## Appendix: The flat-profile assumption in recombination-limited outgassing

**Where it enters.** A slab of thickness $d$ occupies $-d/2\le x\le d/2$ and loses hydrogen through both faces. Let $c(x,t)$ be the concentration of H atoms, symmetric about $x=0$, $D$ their constant diffusivity and $K$ the constant recombination coefficient. There is no trapping and no uptake from the gas. Each face emits an H$_2$ flux $J=Kc_s^2$, where $c_s$ is the surface concentration, so the atomic flux is

$$-D\,\frac{\partial c}{\partial n}=2Kc_s^2 .$$

Integrating the diffusion equation over the slab gives, for the mean concentration $m(t)$,

$$\frac{dm}{dt}=-\frac{4K}{d}\,c_s^2 .$$

This balance holds for any symmetric profile. The flat-profile assumption enters when $c_s$ is replaced by $m$. With $m(0)=m_0$ it then follows that

$$\frac1m=\frac1{m_0}+\frac{4Kt}{d},\qquad J_{\rm flat}=\frac{Km_0^2}{s^2},\qquad s=1+\frac{4Km_0t}{d}.$$

**The first correction.** Let $\varepsilon=Kmd/D\ll1$, and start the clock after the initial diffusion transients have decayed. To leading order every point loses concentration at the same rate, $D\,\partial^2c/\partial x^2=-4Km^2/d$. The symmetric solution with mean $m$ is

$$c=m+\frac{2Km^2}{Dd}\left(\frac{d^2}{12}-x^2\right),\qquad c_s=m\left(1-\frac{\varepsilon}{3}\right).$$

The deviation from $m$ is of order $\varepsilon m$ and proportional to $m^2$, so it evolves on a time scale of the same order as that of $m$. Its time derivative therefore changes $c_s$ at order $\varepsilon^2m$, beyond the order kept here. Inserting $c_s$ into the balance gives

$$\frac{d}{dt}\frac1m=\frac{4K}{d}\left(1-\frac{2Kd}{3D}\,m\right).$$

Using the flat solution for $m$ in the small term and integrating,

$$\frac1m=\frac1{m_0}+\frac{4Kt}{d}-\frac{2Kd}{3D}\ln s .$$

Two effects now compete in $J=Kc_s^2$: the surface is depleted relative to the mean, but the slower loss has left a larger mean. With $\varepsilon_0=Km_0d/D$, their sum to first order is

$$\frac{J}{J_{\rm flat}}=1+\frac{2\varepsilon_0}{3}\,\frac{2\ln s-1}{s}.$$

The correction is negative for $s<e^{1/2}$ and positive afterwards. It peaks at $s=e^{3/2}$ with the value $\tfrac43e^{-3/2}\varepsilon_0$, then tends to zero as $(\ln t)/t$. The $t^{-2}$ law thus survives as the late-time limit, and the correction retains $m_0$ in its logarithm.

The first-order sum of the two competing effects in $J=Kc_s^2$ is plotted against $s$ together with its two parts, all divided by $\varepsilon_0$, so that the curves hold for any small $\varepsilon_0$. Surface depletion dominates at first, and the sum crosses zero at $s=e^{1/2}$, where the larger mean just compensates it. Beyond the positive peak the sum falls off slowly towards the flat-profile law.

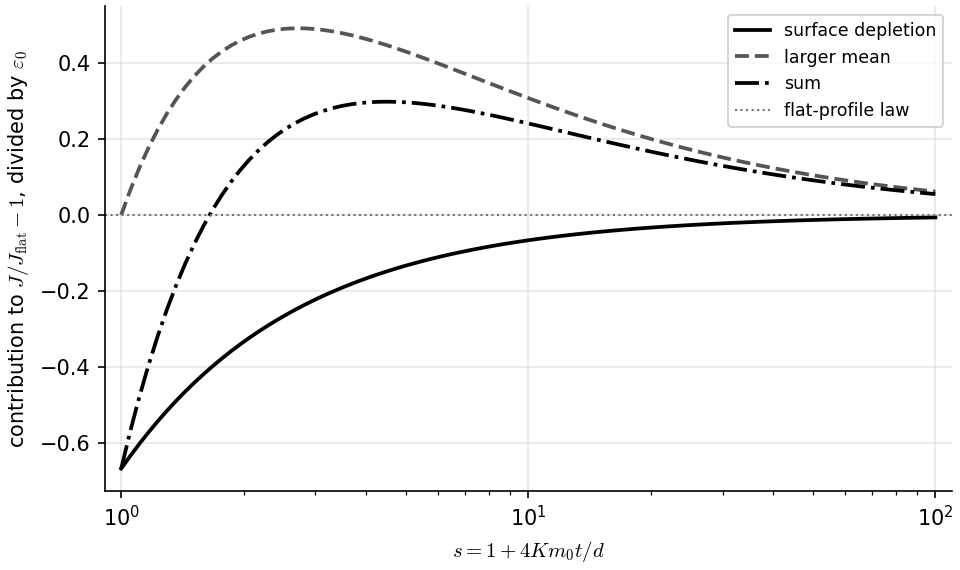

**Size for the fired sheet.** Take a model of a 1 mm 304L sheet late in vacuum firing, at constant temperature. The assumed parameters are $D=$ 6 × 10⁻⁵ cm$^2$ s$^{-1}$, $K=$ 5 × 10⁻²³ cm$^4$ s$^{-1}$ and $m_0=$ 10¹⁸ cm$^{-3}$. They give $\varepsilon_0=$ 0.0833. The slowest symmetric diffusion transient of a slab with closed faces has the time constant $d^2/(4\pi^2D)=$ 4.22 s, against 500 s for the outgassing time $d/(4Km_0)$.

| Time after the clock starts (s) | Correction to the H$_2$ flux (%) |
|---|---|
| 0 | −5.56 |
| 1740 (positive peak) | 2.48 |
| 3600 | 2.17 |

For these assumed parameters, the flat-profile law overestimates the flux at the start of the late stage and underestimates it at the two later times.